## Appendix: Inverse-square radial dose around a straight electron track

A fast electron crossing a resist film sets other electrons in motion, and these carry energy away from the track. The mean energy they deposit per unit volume at distance $r$ from the track is derived here. For a track of speed $v$ the result is

$$D(r)=\frac{nZ\,e^4}{2pE\,r^2},\qquad E\equiv\tfrac12 mv^2 ,$$

where $p$ is the exponent of the range law of the secondaries. The prefactor of that law drops out of $D$ and reappears in the radii between which the result holds.

### 1. Premises and conventions

**Units.** The symbol $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge in SI units. Thus $e^2$ is an energy times a length, and $e^4$ is its square. The electron mass is $m$.

**Track energy.** The kinetic energy of the primary electron is $T$. The symbol $E$ denotes $mv^2/2$ with the true, relativistic speed $v$. From $\gamma=1+T/mc^2$ and $v^2/c^2=1-1/\gamma^2$,

$$E=\frac{mc^2}{2}\,\frac{T(T+2mc^2)}{(T+mc^2)^2}. \tag{1}$$

For $T/mc^2\to0$ this tends to $T$. For a finite $T$ it is smaller than $T$, since $E/T=(1+\tau/2)/(1+\tau)^2$ with $\tau=T/mc^2$.

**Dose.** $D(r)$ is the energy deposited by secondaries per unit volume and per track, averaged over many identical tracks.

The premises are these.

1. The track is a straight line of constant speed $v$, long compared with the ranges considered.
2. The medium is uniform, with $n$ atoms per unit volume and $Z$ electrons per atom. In a compound, $nZ$ is the total electron density. Each electron is treated as free and initially at rest.
3. Each collision is treated in the impulse approximation: the struck electron does not move appreciably while the primary passes, and its kinetic energy $W$ afterwards satisfies $W\ll mc^2$ and $W\ll T$.
4. A secondary of energy $W$ has range $R=kW^p$, with $k>0$ and $p>0$, for $W_1\le W\le W_2$. Secondaries outside this band are not counted.
5. A secondary travels in a straight line and deposits all of its energy $W$ at the end of its range. Section 5 replaces this premise by a more general one.

### 2. Energy spectrum and direction of the secondaries

Let the primary pass an electron at distance $b$. The transverse electric field $\mathcal E_\perp$ of the primary, integrated along the track direction $z$, follows from Gauss's law. Take a cylinder of radius $b$ around the track. As its length grows, the flux through its two end faces vanishes, because their area is fixed and the field there falls to zero. The flux through the wall is then the whole flux, and in magnitude

$$2\pi b\int_{-\infty}^{\infty}\mathcal E_\perp\,dz=\frac{q_e}{\varepsilon_0}.$$

Gauss's law holds for a moving charge, so this integral is valid at relativistic speed as well.

The field pattern sweeps over the struck electron at speed $v$, so that $dt=dz/v$. The transverse momentum transferred is

$$\Delta P=\frac{q_e}{v}\int_{-\infty}^{\infty}\mathcal E_\perp\,dz=\frac{q_e^2}{2\pi\varepsilon_0\,b\,v}=\frac{2e^2}{bv}.$$

The longitudinal field is odd in $z$, so its impulse integrates to zero. The magnetic force vanishes on an electron at rest. The secondary therefore leaves at right angles to the track, and the repulsion drives it radially outward.

Its kinetic energy is

$$W=\frac{(\Delta P)^2}{2m}=\frac{2e^4}{mv^2b^2}=\frac{e^4}{E\,b^2}. \tag{2}$$

A closer passage gives a larger energy. Transfers greater than $W$ thus come from impact parameters smaller than $b(W)$, and their cross-section is the disc

$$\sigma(>W)=\pi b^2=\frac{\pi e^4}{E\,W}.$$

The differential cross-section is minus the derivative of this expression:

$$\frac{d\sigma}{dW}=\frac{\pi e^4}{E\,W^2}. \tag{3}$$

Along a path element $d\ell$, the electrons that receive an energy between $W$ and $W+dW$ lie in a volume $d\sigma\,d\ell$. Their mean number is $nZ\,d\sigma\,d\ell$. Each carries the energy $W$, so the energy handed to this part of the spectrum per unit track length is

$$d\lambda=nZ\,W\,\frac{d\sigma}{dW}\,dW=\Lambda\,\frac{dW}{W},\qquad \Lambda\equiv\frac{\pi nZ\,e^4}{E}. \tag{4}$$

The quantity $\Lambda$ is an energy per unit length. Equation (4) says that equal logarithmic intervals of $W$ receive equal energy.

### 3. From secondary energy to radius

A secondary starts at distance $b$ from the track and moves outward by $R$. Its end point lies at $b+R$. The starting distance is neglected against $R$, and the size of $b/R$ is evaluated in Section 7. The end point then lies at

$$r=kW^p. \tag{5}$$

This map is increasing, so secondaries with energies in $[W,W+dW]$ end in one cylindrical shell $[r,r+dr]$. Taking the logarithm of (5) and differentiating gives

$$\frac{dr}{r}=p\,\frac{dW}{W}. \tag{6}$$

The constant $k$ has disappeared, because it enters $\ln r$ as an additive constant.

By premise 5 the energy deposited in the shell per unit track length equals the energy carried by these secondaries. With (4) and (6),

$$d\lambda=\Lambda\,\frac{dW}{W}=\frac{\Lambda}{p}\,\frac{dr}{r}.$$

The volume of the shell per unit track length is $2\pi r\,dr$. The directions of the secondaries are distributed uniformly in azimuth, because the electrons of the medium are distributed uniformly around the track. The dose is therefore the same all around the shell:

$$D(r)=\frac{1}{2\pi r}\frac{d\lambda}{dr}=\frac{\Lambda}{2\pi p\,r^2}.$$

Inserting $\Lambda$ gives the result:

$$\boxed{D(r)=\frac{nZ\,e^4}{2pE\,r^2}},\qquad r_1\le r\le r_2,\qquad r_i=kW_i^p. \tag{7}$$

Outside this interval the end-of-range model gives zero dose from the counted secondaries.

The two powers of $r$ have a plain origin. The spectrum gives equal energy to equal logarithmic intervals of $W$. A power law turns these into equal logarithmic intervals of $r$. The cross-sectional area of a shell of given logarithmic width $d\ln r$ is $2\pi r^2\,d\ln r$, and division by this area yields $r^{-2}$.

The same steps apply to any increasing relation $r(W)$. With the local exponent $s=d\ln r/d\ln W$ in place of $p$,

$$D(r)=\frac{\Lambda}{2\pi s\,r^2}, \tag{8}$$

where $s$ is taken at the energy whose end point is $r$. A constant $s$ gives the inverse-square law.

### 4. Energy balance and the role of $k$

Integrating (7) over the cross-section must return the energy given to the band. The integral is

$$\int_{r_1}^{r_2}D(r)\,2\pi r\,dr=\frac{\Lambda}{p}\ln\frac{r_2}{r_1}=\frac{\Lambda}{p}\ln\frac{W_2^p}{W_1^p}=\Lambda\ln\frac{W_2}{W_1}.$$

Integration of (4) from $W_1$ to $W_2$ gives the same value, so the balance closes.

The prefactor $k$ acts as follows. Doubling it moves every end point outward by a factor of two. At a fixed radius the energy then comes from slower secondaries, of which there are more, and the dose there is unchanged as long as $r$ remains between the new limits. The limits $r_1$ and $r_2$ themselves both double. The independence of $k$ is thus a statement about $D$ at a fixed radius inside the interval.

### 5. Deposition spread along the path

Premise 5 can be relaxed without changing the leading coefficient. Let a secondary of range $R$ deposit the energy

$$W\,f\!\left(\frac{r}{R}\right)\frac{dr}{R}$$

between $r$ and $r+dr$ on its way outward. The profile $f(u)$ is the same for all energies, vanishes outside $0\le u\le1$, and satisfies $\int_0^1f\,du=1$.

At a radius $r$ between $r_1$ and $r_2$, the contributing secondaries are those whose range is at least $r$. Summing over them with the spectrum (4),

$$D_f(r)=\frac{\Lambda}{2\pi r}\int_{W(r)}^{W_2}\frac{dW}{W}\,\frac1R\,f\!\left(\frac rR\right),\qquad W(r)=\left(\frac rk\right)^{1/p}.$$

Substitute $u=r/R$ at fixed $r$. Then $1/R=u/r$. From $dR/R=p\,dW/W$ it follows that $dW/W=-du/(pu)$. The factors $u$ cancel, and the limits become $1$ and $r/r_2$:

$$D_f(r)=\frac{\Lambda}{2\pi p\,r^2}\int_{r/r_2}^{1}f(u)\,du. \tag{9}$$

For $r/r_2\to0$, with $r$ still at least $r_1$, the integral tends to one. The coefficient of the inverse-square law is then that of (7), whatever the profile. Concentrating $f$ at $u=1$ recovers premise 5.

A profile that agrees with the range law itself is obtained by reading (5) as a residual range. After a distance $r=uR$, the secondary has the residual range $R(1-u)$, and its remaining energy $W'$ satisfies $kW'^p=kW^p(1-u)$. Hence

$$W'=W(1-u)^{1/p},\qquad f(u)=-\frac{d}{du}(1-u)^{1/p}.$$

For low energies this reading takes the power law to hold down to $W'=0$. The integral in (9) is immediate, and

$$D_f(r)=\frac{nZ\,e^4}{2pE\,r^2}\left(1-\frac{r}{r_2}\right)^{1/p},\qquad r_1\le r\le r_2. \tag{10}$$

Gradual slowing down thus lowers the dose near the outer limit and brings it to zero at $r_2$.

Some of the energy now lies inside $r_1$. There every counted secondary passes through the shell, so the upper limit of the integral in (9) is unchanged in meaning but equals $r/r_1$ instead of $1$. For $r<r_1$,

$$D_f(r)=\frac{\Lambda}{2\pi p\,r^2}\left[\left(1-\frac r{r_2}\right)^{1/p}-\left(1-\frac r{r_1}\right)^{1/p}\right].$$

To first order in $r$ the bracket is $(r/p)(1/r_1-1/r_2)$. The dose therefore grows as $1/r$ towards the track, and the energy $\int D_f\,2\pi r\,dr$ near the track is finite. Integrated from $0$ to $r_2$, the dose again returns $\Lambda\ln(W_2/W_1)$, because each secondary deposits its whole energy.

### 6. Correction for the recoil angle

The impulse approximation sends secondaries out at exactly a right angle. Conservation of energy and momentum gives the angle $\theta$ between the secondary and the track, and with it the size of the correction.

Let $P$ be the initial momentum of the primary and $Q$ that of the secondary. Then $P^2c^2=T(T+2mc^2)$ and $Q^2c^2=W(W+2mc^2)$. After the collision the primary has total energy $T+mc^2-W$, and its squared momentum is $P^2+Q^2-2PQ\cos\theta$. Its mass is unchanged, so

$$(T+mc^2-W)^2-c^2\left(P^2+Q^2-2PQ\cos\theta\right)=m^2c^4 .$$

Inserting $P^2$ and $Q^2$ leaves $PQc^2\cos\theta=W(T+2mc^2)$. Squaring and dividing by $P^2Q^2c^4$,

$$\cos^2\theta=\frac{W(T+2mc^2)}{T(W+2mc^2)},\qquad \sin^2\theta=\frac{2mc^2\,(T-W)}{T(W+2mc^2)}. \tag{11}$$

For $W/T\to0$ and $W/mc^2\to0$ the angle tends to a right angle, in agreement with Section 2.

Keep the spectrum (3) and the end-of-range premise, and let the secondary travel at the angle $\theta$. Its end point lies at the radius $r=kW^p\sin\theta$. The displacement along the track is the same for all secondaries of one energy, and it leaves the mean dose around a long uniform track unchanged. The local exponent follows from (11):

$$s=p-\delta,\qquad \delta=\frac12\left(\frac{W}{T-W}+\frac{W}{W+2mc^2}\right). \tag{12}$$

By (8), the dose is multiplied by $p/(p-\delta)$ as long as $\delta<p$. Since $\delta$ increases with $W$, the correction is largest at the outer edge of the band.

### 7. Illustration: a 100 keV track in a model of PMMA

The film is a model resist that stands for PMMA, and its parameters are assumed. The electron density is $nZ=$ 4 × 10²³ cm$^{-3}$, the range exponent is $p=$ 1.75, and a secondary of 1 keV has a range of 40 nm, which fixes $k$. The band of secondaries runs from an assumed $W_1=$ 200 eV to an assumed $W_2=$ 2 keV. The numbers below are results of this model.

**Track.** Equation (1) gives $E=$ 76.8 keV, which is 0.768 of the kinetic energy. Putting $T$ in place of $E$ in (7) would lower the dose by this factor. The energy per unit length in (4) is $\Lambda=$ 0.0339 eV/nm.

**Limits.** The range law gives $r_1=$ 2.39 nm and $r_2=$ 135 nm. The band receives $\Lambda\ln(W_2/W_1)=$ 0.0781 eV per nm of track.

**Dose.** The table lists the energy $W(r)$ of the secondaries that end at $r$, the dose (7) for deposition at the end of range, and the dose (10) for gradual slowing down.

| $r$ (nm) | $W(r)$ (eV) | $D$ from (7) (eV/nm³) | $D_f$ from (10) (eV/nm³) |
|---|---|---|---|
| 5 | 305 | 1.23 × 10⁻⁴ | 1.21 × 10⁻⁴ |
| 10 | 453 | 3.09 × 10⁻⁵ | 2.95 × 10⁻⁵ |
| 50 | 1140 | 1.23 × 10⁻⁶ | 9.47 × 10⁻⁷ |

**Neglected terms.** By (2) and (5), the ratio $b/R$ is proportional to $W^{-1/2-p}$ and is largest at $W_1$, where it equals 1.54 × 10⁻⁴. At $W_2$ the recoil angle is 81.5 degrees, and the factor $p/(p-\delta)$ raises the dose by 0.643 percent. Within the band, both corrections are below one percent.

At 10 nm from the track, the model dose for deposition at the end of range is thus 3.09 × 10⁻⁵ eV/nm³ per track.

Deposition at the end of range and gradual slowing down give nearly the same dose close to $r_1$, but differ increasingly towards $r_2$. The figure shows the two doses, (7) and (10), against $r$ between these limits for the 100 keV track, with $nZ=$ 4 × 10²³ cm$^{-3}$, $p=$ 1.75, and the range prefactor and energy band given above. On the logarithmic axes the inverse-square law (7) is a straight line, and the curve for gradual slowing down bends below it near the outer limit.

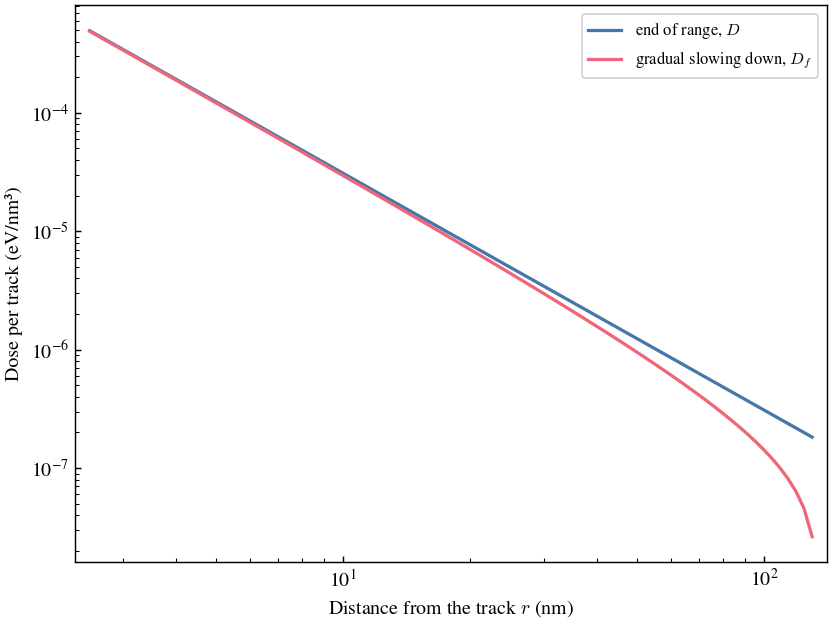

